# Pairwise-additive charge transfer from the Roothaan step

## Premises and notation

A closed-shell complex is divided into fragments $A,B,\dots$, each with its own finite set of real basis functions. All these functions together are linearly independent, and every operator acts in the space they span. $P$ projects on the $N$ doubly occupied spatial orbitals, and $Q=1-P$ projects on the virtual space. The mean-field energy $E[P]$ defines the symmetric Fock operator $F$ through

$$\delta E=2\,\mathrm{Tr}(F\,\delta P),\tag{1}$$

where the factor 2 counts the spins. Energies written $\Delta E$ and populations written $q$ are per spin. A negative $\Delta E$ is a lowering.

An absolutely localised molecular orbital (ALMO) is built from the basis functions of a single fragment. The reference state minimises $E$ among determinants of ALMOs with a fixed number of occupied orbitals on each fragment. $P$ and $F=F(\mathrm{ALMO})$ belong to this state. Indices $i,j$ label occupied orbitals and $a,b$ virtual ones.

**Gap premise.** The largest eigenvalue $\mu_O$ of $F$ restricted to the occupied space lies below the smallest eigenvalue $\mu_V$ of $F$ restricted to the virtual space.

## Problem 1. The Fock matrix of the reference state

The occupied ALMOs $\phi_i$ are orthonormal within each fragment but may overlap between fragments. Their overlap matrix is $S_O$.

(a) Construct a virtual basis with fragment labels, and represent $F$ in the combined basis.

(b) Show that the occupied–virtual block vanishes within each fragment.

**Solution.** (a) Complete the occupied orbitals of each fragment to a basis of that fragment with functions $\chi_a$, and set $\phi_a=Q\chi_a$. The $\phi_a$ form a basis of the virtual space, and each keeps the label of its parent fragment. Choose the $\chi_a$ so that the $\phi_a$ of one fragment are orthonormal, and call the overlap matrix of all virtual orbitals $S_V$. The dual orbitals

$$\phi^i=\sum_j\phi_j\,(S_O^{-1})_{ji},\qquad \phi^a=\sum_b\phi_b\,(S_V^{-1})_{ba}$$

satisfy $\langle\phi^p|\phi_q\rangle=\delta_{pq}$ for all orbitals $p,q$. Hence $F\phi_q=\sum_p\phi_p F_{pq}$, with

$$F_{pq}=\langle\phi^p|F|\phi_q\rangle,\qquad \mathbf F=\begin{pmatrix}F_{OO}&F_{OV}\\F_{VO}&F_{VV}\end{pmatrix}.\tag{2}$$

This matrix has the eigenvalues of the operator $F$. It is symmetric when $S_O$ and $S_V$ are unit matrices.

(b) Let the columns of $T$ hold the occupied ALMOs, expressed in an orthonormal basis of the whole space. Then $S_O=T^{\mathsf T}T$ and $P=TS_O^{-1}T^{\mathsf T}$. With $\delta(S_O^{-1})=-S_O^{-1}\,\delta S_O\,S_O^{-1}$, the variation of the projector is

$$\delta P=Q\,\delta T\,S_O^{-1}T^{\mathsf T}+TS_O^{-1}\,\delta T^{\mathsf T}Q .$$

The columns of $TS_O^{-1}$ are the duals $\phi^i$, and the two terms contribute equally to (1):

$$\delta E=4\sum_i\langle\phi^i|FQ|\delta\phi_i\rangle .$$

If $i$ and $a$ belong to the same fragment, the variation $\delta\phi_i=\eta\chi_a$ keeps the orbital an ALMO. The energy is stationary under it, so $4\eta\langle\phi^i|F|\phi_a\rangle=0$. Writing $F_{OV}^{AB}$ for the block with $i\in A$ and $a\in B$, we have

$$F_{OV}^{AA}=0\quad\text{for every fragment }A.\tag{3}$$

## Problem 2. The Roothaan step

The Roothaan step diagonalises $\mathbf F$ once, with $F$ held fixed, and occupies the eigenvectors of the $N$ lowest eigenvalues $\varepsilon_1\le\dots\le\varepsilon_N$. Show that the new occupied space is spanned by orbitals $\phi_i+\sum_a\phi_aX_{ai}$, and find the equation that $X$ satisfies.

**Solution.** Collect these eigenvectors as columns, with occupied rows $C_O$ and virtual rows $C_V$:

$$\mathbf F\begin{pmatrix}C_O\\C_V\end{pmatrix}=\begin{pmatrix}C_O\\C_V\end{pmatrix}\varepsilon,\qquad \varepsilon=\mathrm{diag}(\varepsilon_1,\dots,\varepsilon_N).$$

Cauchy's interlacing theorem for a symmetric operator and the gap premise give

$$\varepsilon_N\le\mu_O<\mu_V\le\varepsilon_{N+1},$$

so the new occupied space is unique. If $C_O$ were singular, some normalised vector of this space would lie wholly in the old virtual space. Its expectation value of $F$ would be at most $\varepsilon_N$ and at least $\mu_V$, which is a contradiction. We may therefore define

$$X=C_VC_O^{-1}.\tag{4}$$

Multiplying the eigenvalue equation from the right by $C_O^{-1}$ changes the basis within the new occupied space:

$$\mathbf F\begin{pmatrix}1\\X\end{pmatrix}=\begin{pmatrix}1\\X\end{pmatrix}\Lambda,\qquad \Lambda=C_O\,\varepsilon\,C_O^{-1}.$$

The columns are the required orbitals. The upper row reads $\Lambda=F_{OO}+F_{OV}X$, and the lower row reads $F_{VO}+F_{VV}X=X\Lambda$. Eliminating $\Lambda$ gives

$$\boxed{F_{VO}+F_{VV}X-XF_{OO}-XF_{OV}X=0.}\tag{5}$$

One diagonalisation thus solves this quadratic matrix equation. In what follows, $X$ means the solution (4), built from the lowest eigenvectors.

## Problem 3. Donor–acceptor terms

Let $P'$ project on the new occupied space. Define the charge-transfer energy of the step as $\Delta E=\mathrm{Tr}[F(P'-P)]$, so that by (1) $2\Delta E$ is the part of $E[P']-E[P]$ linear in $P'-P$. Express $\Delta E$ through $X$ and split it into contributions of ordered fragment pairs.

**Solution.** Since $P=\sum_i|\phi_i\rangle\langle\phi^i|$, we have $\mathrm{Tr}(FP)=\mathrm{Tr}\,F_{OO}$. The matrix $\Lambda$ is similar to $\varepsilon$, so

$$\mathrm{Tr}(FP')=\sum_{n=1}^N\varepsilon_n=\mathrm{Tr}\,\Lambda=\mathrm{Tr}\,F_{OO}+\mathrm{Tr}(F_{OV}X).$$

Subtraction gives

$$\boxed{\Delta E=\mathrm{Tr}(F_{OV}X)=\sum_{i,a}F_{ia}X_{ai}.}\tag{6}$$

No expansion in powers of $X$ has been made. Each term carries one occupied and one virtual index, and each index has a fragment label. Let $X^{BA}$ be the block with $a\in B$ and $i\in A$. Grouping the terms and removing those with $A=B$ by (3) leaves

$$\boxed{\Delta E=\sum_{A\ne B}\Delta E_{A\to B},\qquad \Delta E_{A\to B}=\mathrm{Tr}\big(F_{OV}^{AB}X^{BA}\big).}\tag{7}$$

Here $A$ is the donor and $B$ the acceptor, and the sum counts $A\to B$ and $B\to A$ separately. The split has no remainder, whatever the number of fragments.

## Problem 4. Complementary occupied–virtual pairs

Show that $\Delta E_{A\to B}$ is unchanged by orthogonal transformations among the occupied orbitals of $A$ and among the virtual orbitals of $B$. Use this freedom to reduce it to a single sum.

**Solution.** Let the transformations be $R_A$ and $R_B$. Because they are orthogonal, the duals transform with the same matrices as the orbitals. Hence

$$F_{OV}^{AB}\to R_A^{\mathsf T}F_{OV}^{AB}R_B,\qquad X^{BA}\to R_B^{\mathsf T}X^{BA}R_A,$$

and the trace of the product is unchanged.

Now take the singular value decomposition

$$X^{BA}=\sum_{k=1}^{r}t_k\,v_k\,o_k^{\mathsf T},\qquad t_k>0,$$

with orthonormal columns $o_k$ and orthonormal columns $v_k$. The rank $r$ cannot exceed the number of occupied orbitals of $A$ or the number of virtual orbitals of $B$. Define

$$|o_k\rangle=\sum_{i\in A}(o_k)_i|\phi_i\rangle,\qquad |v_k\rangle=\sum_{a\in B}(v_k)_a|\phi_a\rangle .$$

Since $X^{BA}o_k=t_kv_k$, the donor orbital $|o_k\rangle$ mixes with a single orbital of $B$, its complementary partner $|v_k\rangle$. Inserting the decomposition in (7) gives

$$\boxed{\Delta E_{A\to B}=\sum_{k=1}^r f_k t_k,\qquad f_k=o_k^{\mathsf T}F_{OV}^{AB}\,v_k.}\tag{8}$$

Couplings between members of different pairs drop out of the trace, because $X^{BA}$ is diagonal in this basis.

## Problem 5. One pair

Solve (5) for one occupied and one virtual orbital, with coupling $F_{OV}=F_{VO}=f\ne0$ and gap $g=F_{VV}-F_{OO}>0$. Find the energy and the transferred population.

**Solution.** $X$ is a number $t$, and (5) becomes

$$f+gt-ft^2=0.\tag{9}$$

Multiply by $f$ and use $\Delta E=ft$ to obtain $\Delta E^2-g\,\Delta E-f^2=0$. The two roots give the two eigenvalues $F_{OO}+\Delta E$, and the Roothaan step occupies the lower:

$$\boxed{\Delta E=\frac g2-\sqrt{\frac{g^2}{4}+f^2},}\qquad t=-\frac{f}{g/2+\sqrt{g^2/4+f^2}}.\tag{10}$$

For $|f|<g/2$ the binomial series gives $\Delta E=-f^2/g+f^4/g^3-\dots$

The normalised occupied orbital is $(|o\rangle+t|v\rangle)/\sqrt{1+t^2}$. The population moved from donor to acceptor is therefore

$$q=\frac{t^2}{1+t^2}=\frac12\left(1-\frac{g}{\sqrt{g^2+4f^2}}\right).\tag{11}$$

## Problem 6. The one-pair formula inside a larger block

Suppose that $S_O$ and $S_V$ are unit matrices, and that all other blocks of $X$ in the block row and block column of $X^{BA}$ vanish. Show that every complementary pair of $X^{BA}$ obeys (10) and (11), even if $F$ couples different pairs.

**Solution.** Extend $o_k$ and $v_k$ with zeros on the other fragments. By the premise, the full matrix $X$ satisfies

$$Xo_k=t_kv_k,\qquad v_k^{\mathsf T}X=t_ko_k^{\mathsf T}.$$

Multiply (5) by $v_k^{\mathsf T}$ from the left and by $o_k$ from the right. With $F_{VO}=F_{OV}^{\mathsf T}$ the result is

$$f_k+g_kt_k-f_kt_k^2=0,\qquad g_k=v_k^{\mathsf T}F_{VV}v_k-o_k^{\mathsf T}F_{OO}o_k .\tag{12}$$

This is (9), and the gap premise makes $g_k$ positive.

It remains to identify the root. The vector $|o_k\rangle+t_k|v_k\rangle$ lies in the new occupied space. The vector $|v_k\rangle-t_k|o_k\rangle$ is orthogonal to that space, because its overlap with $\phi_i+\sum_a\phi_aX_{ai}$ is $(X^{\mathsf T}v_k-t_ko_k)_i=0$. As $F$ does not connect the new occupied and virtual spaces, these two vectors diagonalise $F$ restricted to the plane of the pair.

The first has an expectation value of at most $\varepsilon_N$, and the second of at least $\varepsilon_{N+1}$. The occupied combination is thus the lower root, and

$$f_kt_k=\frac{g_k}{2}-\sqrt{\frac{g_k^2}{4}+f_k^2}.\tag{13}$$

Resolving $|v_k\rangle$ and $|o_k\rangle$ along the same two vectors shows that the acceptor gains, and the donor loses, the population $q_k=t_k^2/(1+t_k^2)$.

## Problem 7. Two acceptors sharing one donor

One occupied orbital on $A$ couples to one virtual orbital on $B$ and one on $C$, with nonzero elements $f_B$ and $f_C$. The orbitals are orthonormal. The two virtual orbitals are not coupled to each other, and both lie a gap $g$ above the donor. Does $\Delta E_{A\to B}$ depend on $f_C$?

**Solution.** Here $F_{OV}X$ is the number $\Delta E$, and (5) gives

$$X_B=-\frac{f_B}{g-\Delta E},\qquad X_C=-\frac{f_C}{g-\Delta E}.$$

Equation (6) becomes $\Delta E\,(g-\Delta E)=-(f_B^2+f_C^2)$, so

$$\Delta E=\frac g2-\sqrt{\frac{g^2}{4}+f_B^2+f_C^2},\qquad \Delta E_{A\to B}=-\frac{f_B^2}{g-\Delta E}=\frac{f_B^2}{f_B^2+f_C^2}\,\Delta E .$$

Increasing $|f_C|$ increases $g-\Delta E$ and so reduces $|\Delta E_{A\to B}|$. The terms of (7) add up to the total, but each depends on the other fragments through $X$. The premise of Problem 6 is not met here, since two nonzero blocks share a column.

## Problem 8. Forward and back donation in a Cu⁺···ethylene model

Place Cu⁺ (fragment $M$) on the $z$ axis through the centre of ethylene (fragment $L$). The molecular plane is perpendicular to $z$, and the C=C bond lies along $x$. The model keeps three occupied orbitals, $\pi$ and $\sigma$ of the C=C bond and $3d_{xz}$ of copper. It keeps three projected virtual orbitals, $4s$ and $4p_z$ of copper and $\pi^*$ of ethylene.

Take $F$ to be symmetric under the reflection $x\to-x$, with $F_{OO}$ and $F_{VV}$ diagonal within each fragment. The energy zero is the $\pi$ level. All the following matrix elements are assumed parameters, so the results are those of the model.

| Orbital | $\pi$ | $\sigma$ | $3d_{xz}$ | $4s$ | $4p_z$ | $\pi^*$ |
|---|---|---|---|---|---|---|
| Diagonal element (eV) | 0 | −4 | 1 | 8 | 12 | 10 |

| Orbitals coupled | $\pi,4s$ | $\pi,4p_z$ | $\sigma,4s$ | $\sigma,4p_z$ | $3d_{xz},\pi^*$ |
|---|---|---|---|---|---|
| Coupling (eV) | −1.5 | −1.0 | −0.5 | −1.0 | −1.5 |

(a) Find the block structure of $X$.

(b) Carry out the Roothaan step and split its energy into forward donation $L\to M$ and back donation $M\to L$.

(c) Resolve both into complementary pairs and check (13).

(d) Find the net population transfer, and the back-donation coupling at which the two energies would be equal.

**Solution.** (a) The orbitals $\pi$, $\sigma$, $4s$ and $4p_z$ are even under the reflection, while $3d_{xz}$ and $\pi^*$ are odd. Occupied orbitals on different fragments have opposite parity, and so do virtual orbitals on different fragments. Hence $S_O$ and $S_V$ are unit matrices, and $F_{OO}$ and $F_{VV}$ are diagonal. The gap premise holds, with $\mu_O=1$ eV and $\mu_V=8$ eV.

The eigenvectors of $\mathbf F$ can be chosen with definite parity, so $X$ does not connect even with odd orbitals. It consists of an even $2\times2$ block $X^{ML}$ for forward donation and an odd $1\times1$ block $X^{LM}$ for back donation. Both meet the premise of Problem 6.

(b) The three lowest eigenvalues of the $6\times6$ matrix are -4.0869, -0.3430 and 0.7566 eV. Their sum minus $\mathrm{Tr}\,F_{OO}$ is $\Delta E=-0.6732$ eV.

With rows $(4s,4p_z)$ and columns $(\pi,\sigma)$ in the forward block, (4) gives

$$X^{ML}=\begin{pmatrix} 0.1789 & 0.0396 \\ 0.0801 & 0.0616 \end{pmatrix},\qquad X^{LM}=0.1623.$$

Multiplying each amplitude by its coupling and summing as in (7) yields

$$\Delta E_{L\to M}=-0.4298\ \text{eV},\qquad \Delta E_{M\to L}=-0.2434\ \text{eV}.$$

Their sum, -0.6732 eV, reproduces the value from the eigenvalues. For both spins, forward donation contributes -0.860 eV and back donation -0.487 eV, a total of -1.346 eV.

(c) The forward donors $o_k$ are the eigenvectors of $(X^{ML})^{\mathsf T}X^{ML}$, with eigenvalues $t_k^2$. Their partners are $v_k=X^{ML}o_k/t_k$. The back-donation block is already a single pair. Equations (8), (11) and (12) give the following values.

| Quantity | Forward pair 1 | Forward pair 2 | Back pair |
|---|---|---|---|
| Donor, forward pairs in $(\pi,\sigma)$ | (0.951, 0.309) | (-0.309, 0.951) | $3d_{xz}$ |
| Acceptor, forward pairs in $(4s,4p_z)$ | (0.886, 0.463) | (-0.463, 0.886) | $\pi^*$ |
| $t_k$ | 0.2057 | 0.0381 | 0.1623 |
| $f_k$ (eV) | -1.985 | -0.563 | -1.500 |
| $g_k$ (eV) | 9.240 | 14.760 | 9.000 |
| $f_kt_k$ (eV) | -0.4083 | -0.0215 | -0.2434 |
| Right side of (13) (eV) | -0.4083 | -0.0215 | -0.2434 |
| $q_k$ | 0.0406 | 0.0015 | 0.0257 |

The two energy rows agree, as Problem 6 requires. Pair 1 carries 95.0 % of the forward energy. It donates from an orbital that is mainly $\pi$ into a $4s$–$4p_z$ hybrid that is mainly $4s$.

Applying (10) separately to the four original forward couplings would give -0.4378 eV, which is larger in magnitude than $\Delta E_{L\to M}$. Those four couplings share donors and acceptors, so (13) requires the complementary pairs in their place.

(d) Assign the population of each of the six orthonormal orbitals to its fragment. For both spins, forward donation moves $2(q_1+q_2)=0.0841$ electrons to copper, and back donation returns 0.0513 electrons. The two energies have the same sign and add, while the two populations oppose each other and leave a net gain of 0.0328 electrons on copper.

Changing the odd coupling leaves the even block unchanged. Set $D=-\Delta E_{L\to M}$, and require $\Delta E=-D$ in the quadratic $\Delta E^2-g\,\Delta E-f^2=0$ of the back pair. With that pair's gap $g=9$ eV,

$$|f|=\sqrt{D(D+g)}=2.01\ \text{eV}.$$

The assumed coupling is smaller in magnitude than this threshold. Forward donation is therefore the larger term in the model, with 63.8 % of the charge-transfer energy against 36.2 % for back donation.

The forward and back-donation energies cross at $|f|=2.01$ eV when they are plotted against the $3d_{xz}$–$\pi^*$ coupling, with $g=9$ eV and all other matrix elements fixed. Forward donation stays at -0.4298 eV per spin, so the whole change in the total comes from back donation. The latter follows (10), and its leading term $-f^2/g$ increasingly overestimates the lowering as $|f|$ grows.

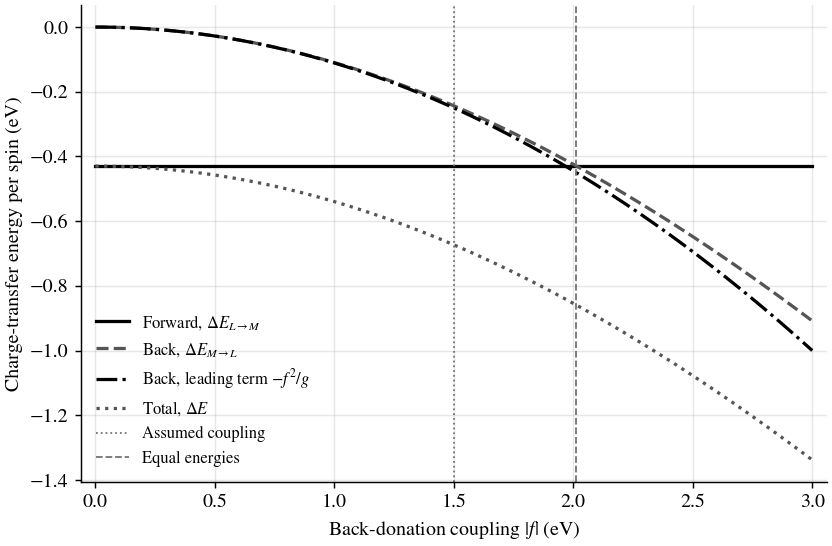

